\section*{Reduction of spherical-top $J$ levels and its periodicity}

The rotational states of a rigid spherical top with angular momentum quantum number $J$ and a fixed projection on a laboratory axis form a space of dimension $2J+1$. This space carries a representation $D(J)$ of the molecular symmetry group, and its irreducible components are the symmetry labels of the level. On this page we reduce $D(J)$ for a tetrahedral molecule, whose group is $T_d(\mathrm{M})$, and prove that raising $J$ by 12 adds one copy of the regular representation. The same argument gives the period 30 for an icosahedral molecule.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The molecule is rigid. Its labelled nuclei have distinct reference positions $\mathbf a_i$, measured from the centre of mass in molecule-fixed axes, and these positions do not lie in one plane. In laboratory axes with the same origin the positions are
\begin{equation}
\mathbf R_i=S\,\mathbf a_i ,
\label{eq:config}
\end{equation}
where the proper rotation matrix $S$ gives the orientation. Rotations are active.

\item There is no external field. The electronic and vibrational state is nondegenerate and totally symmetric, so the symmetry of a state, apart from nuclear spin, is that of its rotational wavefunction $\psi(S)$. This is a single-valued function of $S$, which makes $J$ an integer.

\item A permutation-inversion operation $g=(P,\varepsilon)$ consists of a permutation $P$ of identical nuclei and a sign $\varepsilon$. If the inversion $E^*$ is included, $\varepsilon=-1$ and the operation is written with a star; otherwise $\varepsilon=+1$. The operation acts on configurations and on wavefunctions by
\begin{equation}
(g\mathbf R)_i=\varepsilon\,\mathbf R_{P^{-1}(i)},\qquad (U_g\psi)(\mathbf R)=\psi(g^{-1}\mathbf R).
\label{eq:action}
\end{equation}
The cycle $(123)$ sends 1 to 2, 2 to 3 and 3 to 1. In a product the right-hand factor acts first, and the identity is called $e$.

\item An operation is feasible if it turns every configuration of the form \eqref{eq:config} into another of that form, with the same labelled reference positions. The feasible operations make up the molecular symmetry group. There is no tunnelling between frames that cannot be superposed, label for label, by a rotation.
\end{enumerate}

We use the standard theorems on complex representations of a finite group $\mathcal G$ of order $|\mathcal G|$. A representation with character $\chi$ contains the irreducible representation, or species, $\Gamma$ with multiplicity
\begin{equation}
n_\Gamma=\frac{1}{|\mathcal G|}\sum_{g\in\mathcal G}\chi_\Gamma(g)^*\,\chi(g).
\label{eq:reduction}
\end{equation}
A representation is irreducible when the sum of $|\chi(g)|^2$ over the group equals $|\mathcal G|$, and the number of species equals the number of classes.

The regular representation is the action of the group on itself by left multiplication. An element other than $e$ moves every member of the group, so the character is $|\mathcal G|$ at $e$ and zero elsewhere. By Eq.~\eqref{eq:reduction} the regular representation contains each species $\Gamma$ a number of times equal to its dimension $\dim\Gamma$.

\subsection*{Step 1. Each feasible operation acts as a rotation}

Let $g=(P,\varepsilon)$ be feasible, and let $S'$ be the orientation that it produces from $S$. Equations~\eqref{eq:config} and \eqref{eq:action} require
\begin{equation}
\varepsilon\,S\,\mathbf a_{P^{-1}(i)}=S'\,\mathbf a_i\qquad\text{for all } i.
\label{eq:feasible}
\end{equation}
Define $Q_g=(S')^{-1}S$ and $M_g=\varepsilon Q_g$. Multiplying Eq.~\eqref{eq:feasible} by $(S')^{-1}$ and putting $i=P(j)$ gives
\begin{equation}
M_g\,\mathbf a_j=\mathbf a_{P(j)} .
\label{eq:point}
\end{equation}
Thus $M_g$ is an orthogonal matrix that carries each nucleus to the place of an identical one, that is, an element of the point group. The $\mathbf a_j$ span space, so Eq.~\eqref{eq:point} fixes $M_g$, and neither $M_g$ nor $Q_g$ depends on $S$. Since $\det Q_g=1$ and the matrices are $3\times3$, we have $\det M_g=\varepsilon$.

Conversely, each point-group element $M$ defines a permutation through Eq.~\eqref{eq:point}, and the choice $\varepsilon=\det M$ then satisfies Eq.~\eqref{eq:feasible} with a proper rotation $S'$. Applying Eq.~\eqref{eq:point} twice shows that $M_{gg'}=M_gM_{g'}$. The molecular symmetry group is therefore isomorphic to the point group.

The orientation changes from $S$ to $S'=SQ_g^{-1}$ under $g$, and hence to $SQ_g$ under $g^{-1}$. The action on rotational wavefunctions is
\begin{equation}
(U_g\psi)(S)=\psi(SQ_g),\qquad Q_g=(\det M_g)\,M_g .
\label{eq:equiv}
\end{equation}
The proper rotation $Q_g$ is called the equivalent rotation of $g$. Because the determinant is multiplicative, $Q_{gg'}=Q_gQ_{g'}$, and the equivalent rotations form a group, which we call $K$.

\subsection*{Step 2. The character of a rotational level}

Each $M_g$ permutes nuclei of equal mass and so commutes with the inertia tensor. Every eigenspace of that tensor is therefore invariant under the point group. A threefold rotation leaves just one line invariant, its axis, and the tetrahedral and icosahedral groups have several nonparallel threefold axes. They leave no line invariant, and no plane either, since its normal would be an invariant line. The inertia tensor is consequently a number $\Theta$ times the unit matrix: the molecule is a spherical top.

With the angular momentum $\hat{\mathbf J}$ measured in units of $\hbar$, the Hamiltonian is $\hbar^2\hat{\mathbf J}^2/(2\Theta)$. Its eigenvalues divided by $hc$ are the term values
\begin{equation}
\tilde\nu_J=B\,J(J+1),\qquad B=\frac{\hbar}{4\pi c\,\Theta}.
\label{eq:term}
\end{equation}
The eigenfunctions are the rigid-rotor functions
\begin{equation}
\psi_{Jmk}(S)=\sqrt{\frac{2J+1}{8\pi^2}}\;\mathcal D^J_{mk}(S)^* ,
\label{eq:wigner}
\end{equation}
where $\mathcal D^J$ is the Wigner matrix, the irreducible unitary representation of the rotation group of dimension $2J+1$. The numbers $m$ and $k$ are the projections of the angular momentum on the laboratory and molecule-fixed $z$ axes, and each runs from $-J$ to $J$.

Insert Eq.~\eqref{eq:wigner} into Eq.~\eqref{eq:equiv} and use $\mathcal D^J(SQ)=\mathcal D^J(S)\,\mathcal D^J(Q)$. This gives
\begin{equation}
U_g\,\psi_{Jmk}=\sum_{k'=-J}^{J}\psi_{Jmk'}\,\mathcal D^J_{k'k}(Q_g)^* .
\label{eq:mix}
\end{equation}
The operation leaves $J$ and $m$ unchanged and mixes the values of $k$, by a matrix that does not depend on $m$. These matrices are the representation $D(J)$. The whole level consists of $2J+1$ copies of it, one for each $m$.

Let $w$, with $0\le w\le\pi$, be the angle of the rotation $Q_g$. Within the rotation group, $Q_g$ is conjugate to the rotation by $w$ about $z$, for which $\mathcal D^J$ is diagonal with entries $\exp(-ikw)$. Conjugation preserves the trace, so the character of $D(J)$ is
\begin{equation}
\chi_J(w)=\sum_{k=-J}^{J}\exp(ikw)=\sum_{k=-J}^{J}\cos kw .
\label{eq:sum}
\end{equation}
Multiply the last sum by $2\sin(w/2)$ and apply
\begin{equation}
2\sin(w/2)\cos kw=\sin\bigl((k+\tfrac12)w\bigr)-\sin\bigl((k-\tfrac12)w\bigr).
\end{equation}
Neighbouring terms cancel, and the two end terms add up to $2\sin((J+\frac12)w)$. Hence
\begin{equation}
\chi_J(w)=\frac{\sin\bigl((J+\tfrac12)w\bigr)}{\sin(w/2)}\quad(w\neq0),\qquad \chi_J(0)=2J+1 .
\label{eq:chi}
\end{equation}

\subsection*{Step 3. The equivalent rotations of $T_d(\mathrm{M})$ form the group $O$}

Take a molecule XY$_4$ with X at the origin and the four Y nuclei at distance $r$ from it:
\begin{equation}
\begin{aligned}
\mathbf a_1&=\tfrac{r}{\sqrt3}\,(1,1,1), & \mathbf a_2&=\tfrac{r}{\sqrt3}\,(1,-1,-1),\\
\mathbf a_3&=\tfrac{r}{\sqrt3}\,(-1,1,-1), & \mathbf a_4&=\tfrac{r}{\sqrt3}\,(-1,-1,1).
\end{aligned}
\label{eq:frame}
\end{equation}
These vectors sum to zero and have the scalar products $\mathbf a_i\cdot\mathbf a_j=r^2(4\delta_{ij}-1)/3$. For any permutation $P$ of the four labels, the two properties show that the matrix
\begin{equation}
M=\frac{3}{4r^2}\sum_{i=1}^{4}\mathbf a_{P(i)}\,\mathbf a_i^{\mathsf T}
\label{eq:M}
\end{equation}
sends $\mathbf a_j$ to $\mathbf a_{P(j)}$. It preserves all scalar products among the $\mathbf a_j$ and is therefore orthogonal. All 24 permutations thus occur in $T_d(\mathrm{M})$, and its classes are those of the permutations, one for each cycle type.

For the transposition $(12)$, the matrix $M$ keeps $\mathbf a_3$ and $\mathbf a_4$ fixed and reverses $\mathbf a_1-\mathbf a_2$. It is a reflection, with determinant $-1$, and the same holds for the other transpositions. Every permutation is a product of transpositions, so $\varepsilon$ is the sign of $P$: the even permutations appear without a star and the odd ones with a star.

The eight points $\pm\mathbf a_i$ are the corners of a cube, and each $Q_g=\pm M_g$ is a proper rotation that maps this cube onto itself. If $Q_g$ is the unit matrix, $M_g$ is plus or minus the unit matrix. The minus sign is impossible because $-\mathbf a_1$ is not a nuclear position, so $g=e$. Different operations therefore have different equivalent rotations. The rotation group $O$ of the cube has 24 elements, since a given face can be taken to any of six faces in four orientations. The 24 equivalent rotations exhaust it:
\begin{equation}
K=O,\qquad T_d(\mathrm{M})\cong O .
\label{eq:iso}
\end{equation}
By Eq.~\eqref{eq:mix}, reducing $D(J)$ in $T_d(\mathrm{M})$ is the same problem as reducing it in $O$.

To find the angles, let $f$ be the number of labels that $P$ leaves fixed. The trace of Eq.~\eqref{eq:M} is $\frac14\sum_i(4\delta_{i,P(i)}-1)=f-1$, and a rotation by $w$ has trace $1+2\cos w$. Therefore
\begin{equation}
1+2\cos w=\varepsilon\,(f-1).
\label{eq:angle}
\end{equation}
The resulting angles are listed in the table of Step 4. Two classes have $w=\pi$. The rotation for $(12)(34)$ keeps $\mathbf a_1+\mathbf a_2$ fixed, so its axis passes through face centres of the cube (class $C_2$). The rotation for $(12)^*$ keeps $\mathbf a_1-\mathbf a_2$ fixed, so its axis passes through edge midpoints (class $C_2'$).

\subsection*{Step 4. The five species}

The following constructions give five representations and fix our names for them. The trivial representation is $A_1$, and the sign $\varepsilon$ is $A_2$. The matrices $Q_g$ form $F_1$, with character $\varepsilon(f-1)$, and the matrices $M_g$ form $F_2$, with character $f-1$.

For the fifth, let the permutations act on the three ways of dividing the labels into pairs, $12|34$, $13|24$ and $14|23$. In the order of the columns below, they leave 3, 0, 3, 1 and 1 of these pairings unchanged, and these counts are the character of the action. The sum of the three pairings spans $A_1$. Removing it lowers each character by 1 and leaves the two-dimensional representation $E$.

\begin{center}
\begin{tabular}{lccccc}
\hline
Class of $T_d(\mathrm{M})$ & $e$ & $(123)$ & $(12)(34)$ & $(1\,2\,3\,4)^*$ & $(12)^*$\\
Number of elements & 1 & 8 & 3 & 6 & 6\\
Fixed labels $f$ & 4 & 1 & 0 & 0 & 2\\
Angle $w$ & 0 & $2\pi/3$ & $\pi$ & $\pi/2$ & $\pi$\\
Class of $O$ & $e$ & $C_3$ & $C_2$ & $C_4$ & $C_2'$\\
\hline
$A_1$ & 1 & 1 & 1 & 1 & 1\\
$A_2$ & 1 & 1 & 1 & $-1$ & $-1$\\
$E$ & 2 & $-1$ & 2 & 0 & 0\\
$F_1$ & 3 & 0 & $-1$ & 1 & $-1$\\
$F_2$ & 3 & 0 & $-1$ & $-1$ & 1\\
\hline
\end{tabular}
\end{center}

In each of the five character rows, the squares weighted with the class sizes add up to 24, so each representation is irreducible. The rows are all different and there are five classes, so the list is complete. We use the same names for the species of $O$.

\subsection*{Step 5. The multiplicities for any $J$}

Write $d=2J+1$. At the three nonzero angles, Eq.~\eqref{eq:chi} gives
\begin{equation}
\begin{aligned}
t&=\chi_J(2\pi/3)=1,\,0,\,-1 && \text{for } J\equiv0,1,2 \pmod 3,\\
s&=\chi_J(\pi)=1,\,-1 && \text{for } J\equiv0,1 \pmod 2,\\
q&=\chi_J(\pi/2)=1,\,1,\,-1,\,-1 && \text{for } J\equiv0,1,2,3 \pmod 4.
\end{aligned}
\label{eq:tsq}
\end{equation}
The character of $D(J)$ on the five classes is $(d,t,s,q,s)$. Weighted with the class sizes it becomes $(d,8t,3s,6q,6s)$. According to Eq.~\eqref{eq:reduction}, we multiply this term by term with a row of the character table, add, and divide by 24:
\begin{equation}
\begin{aligned}
n_{A_1}&=\tfrac1{24}(d+8t+3s+6q+6s)=\tfrac1{24}(d+8t+9s+6q),\\
n_{A_2}&=\tfrac1{24}(d+8t+3s-6q-6s)=\tfrac1{24}(d+8t-3s-6q),\\
n_{E}&=\tfrac1{24}(2d-8t+6s)=\tfrac1{12}(d-4t+3s),\\
n_{F_1}&=\tfrac1{24}(3d-3s+6q-6s)=\tfrac18(d-3s+2q),\\
n_{F_2}&=\tfrac1{24}(3d-3s-6q+6s)=\tfrac18(d+s-2q).
\end{aligned}
\label{eq:mult}
\end{equation}
In the sum $n_{A_1}+n_{A_2}+2n_E+3n_{F_1}+3n_{F_2}$ the terms in $t$, $s$ and $q$ cancel and leave $d$, so all $2J+1$ states are accounted for. For the first twelve values of $J$, Eq.~\eqref{eq:mult} gives the following reductions, where a plus sign denotes a direct sum.

\begin{center}
\begin{tabular}{rlrl}
\hline
$J$ & $D(J)$ & $J$ & $D(J)$\\
\hline
0 & $A_1$ & 11 & $A_2+2E+3F_1+3F_2$\\
1 & $F_1$ & 10 & $A_1+A_2+2E+2F_1+3F_2$\\
2 & $E+F_2$ & 9 & $A_1+A_2+E+3F_1+2F_2$\\
3 & $A_2+F_1+F_2$ & 8 & $A_1+2E+2F_1+2F_2$\\
4 & $A_1+E+F_1+F_2$ & 7 & $A_2+E+2F_1+2F_2$\\
5 & $E+2F_1+F_2$ & 6 & $A_1+A_2+E+F_1+2F_2$\\
\hline
\end{tabular}
\end{center}

\subsection*{Step 6. Periodicity}

The matrices of $D(J)$ depend on $g$ through $Q_g$, so $D(J)$ is a representation of $K$, and the following argument holds for any finite rotation group $K$. Let $p$ be the least common multiple of the orders of its elements. For every angle $w$ that occurs in $K$, the product $pw$ is then a multiple of $2\pi$. Replacing $J$ by $J+p$ adds $pw$ to the argument of the sine in the numerator of Eq.~\eqref{eq:chi} and leaves its value unchanged. At the identity the character is the dimension, which grows by $2p$. Thus
\begin{equation}
\chi_{J+p}(w)-\chi_J(w)=
\begin{cases}
2p, & w=0,\\
0, & w\neq0.
\end{cases}
\label{eq:diff}
\end{equation}
When this difference is inserted into Eq.~\eqref{eq:reduction}, the identity supplies the single nonzero term. Since $\chi_\Gamma(e)=\dim\Gamma$,
\begin{equation}
n_\Gamma(J+p)-n_\Gamma(J)=\frac{2p}{|K|}\,\dim\Gamma .
\label{eq:general}
\end{equation}

The rotations of $O$ have orders 1, 2, 3 and 4, so $p=12$ and $2p=24=|K|$. Each multiplicity increases by the dimension of its species, which is the content of the regular representation $\Gamma_{\mathrm{reg}}$. Under premises 1 to 4, for every integer $J\ge0$,
\begin{equation}
\begin{aligned}
D(J+12)&=D(J)+\Gamma_{\mathrm{reg}},\\
\Gamma_{\mathrm{reg}}&=A_1+A_2+2E+3F_1+3F_2 .
\end{aligned}
\label{eq:period}
\end{equation}
Write $J=12\ell+J_0$ with integers $\ell\ge0$ and $0\le J_0\le11$. Applying Eq.~\eqref{eq:period} $\ell$ times gives
\begin{equation}
D(J)=D(J_0)+\ell\,\Gamma_{\mathrm{reg}},
\label{eq:recipe}
\end{equation}
so the table of Step 5 determines the reduction of every level.

The figure compares the multiplicities of $A_1$, $E$ and $F_1$ from Eq.~\eqref{eq:mult} (points) with the contribution of the identity alone, $(2J+1)\dim\Gamma/|K|$ (lines), over the three periods from $J=24$ to $J=60$. The deviations from the lines depend only on $t$, $s$ and $q$, so each pattern of points repeats after $p=12$ steps in $J$, raised by 1 for $A_1$, by 2 for $E$ and by 3 for $F_1$.

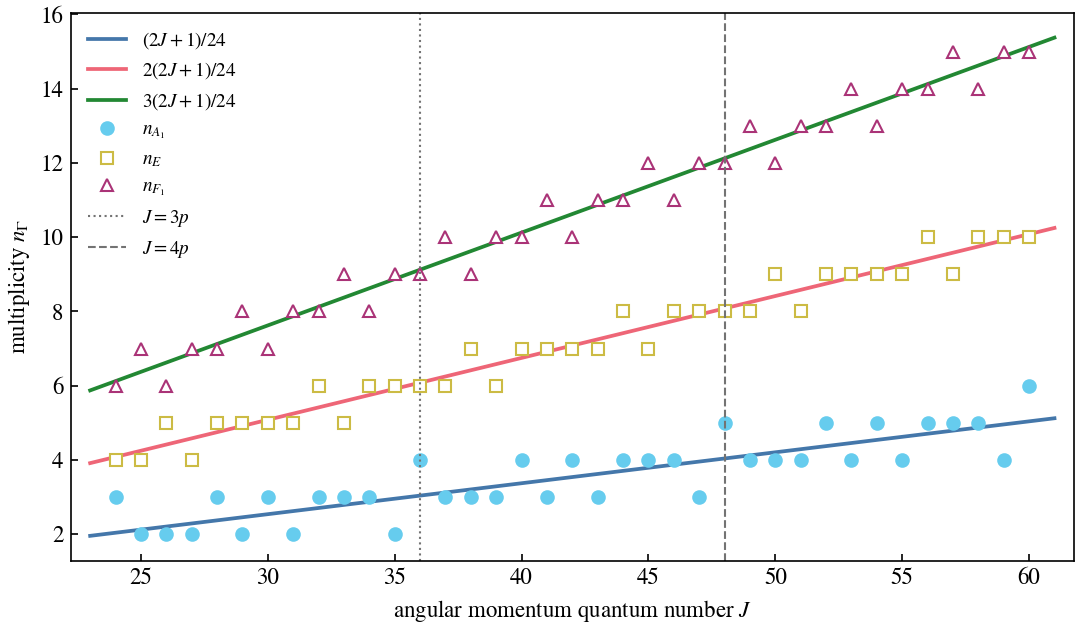

To show that no shorter period exists, suppose that a step $p'>0$ changes the multiplicities by amounts independent of $J$. For each nonzero angle $w$ in $K$, the difference $\Delta=\chi_{J+p'}(w)-\chi_J(w)$ is then independent of $J$ too. Repeating the step $\ell$ times changes the character by $\ell\Delta$. But Eq.~\eqref{eq:chi} bounds $|\chi_J(w)|$ by $1/\sin(w/2)$ for all $J$, so $\Delta=0$.

Now Eq.~\eqref{eq:sum} gives $\chi_J(w)-\chi_{J-1}(w)=2\cos Jw$ for $J\ge1$, and $\Delta=0$ therefore implies $\cos((J+p')w)=\cos Jw$. Choosing $J$ equal to the order of the rotation makes $Jw$ a multiple of $2\pi$ and yields $\cos p'w=1$. Hence $p'$ is a multiple of the order of every rotation in $K$, and so a multiple of $p$.

Equation~\eqref{eq:chi} also relates the levels within one period. For $0\le J\le p-1$, replacing $J$ by $p-1-J$ turns the argument of the sine into $pw-(J+\frac12)w$ and reverses the sign of the character at every nonzero angle. The two dimensions add up to $2p$. For $K=O$ the sum of the two characters is thus the regular character, and
\begin{equation}
D(J)+D(11-J)=\Gamma_{\mathrm{reg}},\qquad 0\le J\le11 .
\label{eq:mirror}
\end{equation}
The two entries in each line of the table of Step 5 are such a pair.

\subsection*{Step 7. Icosahedral molecules}

The rotation group $I$ of the icosahedron consists of the identity, 24 rotations of order 5 about the six vertex axes, 20 of order 3 about the ten face axes, and 15 of order 2 about the fifteen edge axes. Its order is 60, and its species $A$, $F_1$, $F_2$, $G$ and $H$ have dimensions 1, 3, 3, 4 and 5.

For a molecule with point group $I$, every $M_g$ is proper, so $Q_g=M_g$ and $K=I$. The least common multiple of 2, 3 and 5 is $p=30$, and again $2p=|K|$. Equation~\eqref{eq:general} gives
\begin{equation}
D(J+30)=D(J)+A+3F_1+3F_2+4G+5H .
\label{eq:ico}
\end{equation}
The added part is the regular representation of $I$, and by Step 6 no shorter period exists.

The point group $I_h$ consists of the 60 rotations of $I$ and their negatives. By Eq.~\eqref{eq:equiv}, $M$ and $-M$ have the same equivalent rotation, so $K=I$ once more. The species of $I_h(\mathrm{M})$ are those of $I$ with a subscript g or u, according to whether the characters at $M$ and $-M$ are equal or opposite.

Group the 120 terms of Eq.~\eqref{eq:reduction} into the 60 pairs $M$, $-M$. For a u species each pair cancels. For a g species each pair gives twice one term, and the formula becomes that for $I$. The rotational functions therefore span g species, and Eq.~\eqref{eq:ico} holds in $I_h(\mathrm{M})$ with the subscript g on every added species.

\subsection*{Step 8. Sublevels and nuclear spin weights of XY$_4$}

Let $V$ be a Hermitian perturbation that commutes with laboratory rotations and with all $U_g$. Within a level $J$ it conserves $m$ and has the same matrix for each $m$. By Schur's lemma it does not connect different species, and on the copies of $\Gamma$ it acts as the direct product of an $n_\Gamma\times n_\Gamma$ matrix and the unit matrix of dimension $\dim\Gamma$. To first order in $V$, the level therefore splits into at most
\begin{equation}
N_J=\sum_\Gamma n_\Gamma=\tfrac1{12}(5d+4t+3s)
\label{eq:N}
\end{equation}
sublevels, where the sum is evaluated with Eq.~\eqref{eq:mult}.

To count the states allowed by the Pauli principle, we add the premise that each Y nucleus has spin $\frac12$ and that X has spin 0. There are then 16 product spin functions. A permutation leaves one of them unchanged when the spin projections agree within each of its cycles. Its character on the spin space is thus 2 raised to the number of cycles, with fixed labels counted as cycles. This gives 16 for $e$, 4 for $(123)$ and 4 for $(12)(34)$.

Besides the configurations \eqref{eq:config} there are their inverted images $\mathbf R_i=-S\mathbf a_i$, which by premise 4 are not coupled to them. By Step 3, an even permutation maps each of these two sets onto itself, and an odd permutation without inversion exchanges them. Antisymmetry under odd permutations thus fixes the total wavefunction on the second set from its values on the first. The remaining condition is invariance on the first set under the 12 even permutations.

The number $\gamma_\Gamma$ of allowed states built from one copy of $\Gamma$ is therefore the multiplicity of the trivial representation of this subgroup in the product of $\Gamma$ with the spin space. Characters multiply in a product, so Eq.~\eqref{eq:reduction} gives
\begin{equation}
\gamma_\Gamma=\tfrac1{12}\bigl[16\,\chi_\Gamma(e)+8\cdot4\,\chi_\Gamma\bigl((123)\bigr)+3\cdot4\,\chi_\Gamma\bigl((12)(34)\bigr)\bigr].
\label{eq:gamma}
\end{equation}
The weights are 5, 5, 2, 3 and 3 for $A_1$, $A_2$, $E$, $F_1$ and $F_2$. For each $m$, the level holds
\begin{equation}
W_J=\sum_\Gamma\gamma_\Gamma\,n_\Gamma=\tfrac13(4d+8t+3s)
\label{eq:W}
\end{equation}
allowed states. Raising $J$ by 12 leaves $t$ and $s$ unchanged and adds 24 to $d$, so $N_{J+12}=N_J+10$ and $W_{J+12}=W_J+32$.

\subsection*{Numerical illustration: CF$_4$ near $J=30$}

We model CF$_4$ by the rigid frame \eqref{eq:frame}, with an assumed bond length $r=0.13$ nm and assumed nuclear spins of $\frac12$ for fluorine and 0 for carbon. Each fluorine nucleus is given the mass $\mu=19$ amu. The term values and weights below belong to this model, while the multiplicities follow from the tetrahedral symmetry and do not depend on $r$, $\mu$ or the spins.

Each fluorine nucleus lies at squared distance $2r^2/3$ from the $z$ axis, and the carbon nucleus lies on it. With Eq.~\eqref{eq:term},
\begin{equation}
\Theta=\tfrac83\,\mu r^2=85.6\ \text{amu\,\AA}^2,\qquad B=0.197\ \text{cm}^{-1}.
\end{equation}

At $J=30$ the dimension is $d=61$, and Eq.~\eqref{eq:tsq} gives $t=1$, $s=1$ and $q=-1$. The multiplicities from Eq.~\eqref{eq:mult} are
\begin{equation}
\begin{aligned}
n_{A_1}&=(61+8+9-6)/24=3,\\
n_{A_2}&=(61+8-3+6)/24=3,\\
n_{E}&=(61-4+3)/12=5,\\
n_{F_1}&=(61-3-2)/8=7,\\
n_{F_2}&=(61+1+2)/8=8.
\end{aligned}
\end{equation}
The periodicity gives the same result. Since $30=2\cdot12+6$, Eq.~\eqref{eq:recipe} reads
\begin{equation}
\begin{aligned}
D(30)&=(A_1+A_2+E+F_1+2F_2)+2\,(A_1+A_2+2E+3F_1+3F_2)\\
&=3A_1+3A_2+5E+7F_1+8F_2 .
\end{aligned}
\end{equation}
This level lies at 183.1 cm$^{-1}$. By Eqs.~\eqref{eq:N} and \eqref{eq:W} it splits into at most 26 sublevels and holds 85 allowed states for each $m$. The same formulas give the neighbouring levels, all of which have $\ell=2$.

\begin{center}
\begin{tabular}{cccccccccc}
\hline
$J$ & $J_0$ & $n_{A_1}$ & $n_{A_2}$ & $n_E$ & $n_{F_1}$ & $n_{F_2}$ & $N_J$ & $W_J$ & $\tilde\nu_J$ (cm$^{-1}$)\\
\hline
28 & 4 & 3 & 2 & 5 & 7 & 7 & 24 & 77 & 159.9\\
29 & 5 & 2 & 2 & 5 & 8 & 7 & 24 & 75 & 171.3\\
30 & 6 & 3 & 3 & 5 & 7 & 8 & 26 & 85 & 183.1\\
31 & 7 & 2 & 3 & 5 & 8 & 8 & 26 & 83 & 195.3\\
32 & 8 & 3 & 2 & 6 & 8 & 8 & 27 & 85 & 207.9\\
\hline
\end{tabular}
\end{center}

The remainders $J_0$ of the levels 29 and 30 add up to 11, as do those of the levels 28 and 31. By Eqs.~\eqref{eq:recipe} and \eqref{eq:mirror}, each of these pairs of rows sums to five regular representations: $D(29)+D(30)=D(28)+D(31)=5\,\Gamma_{\mathrm{reg}}$.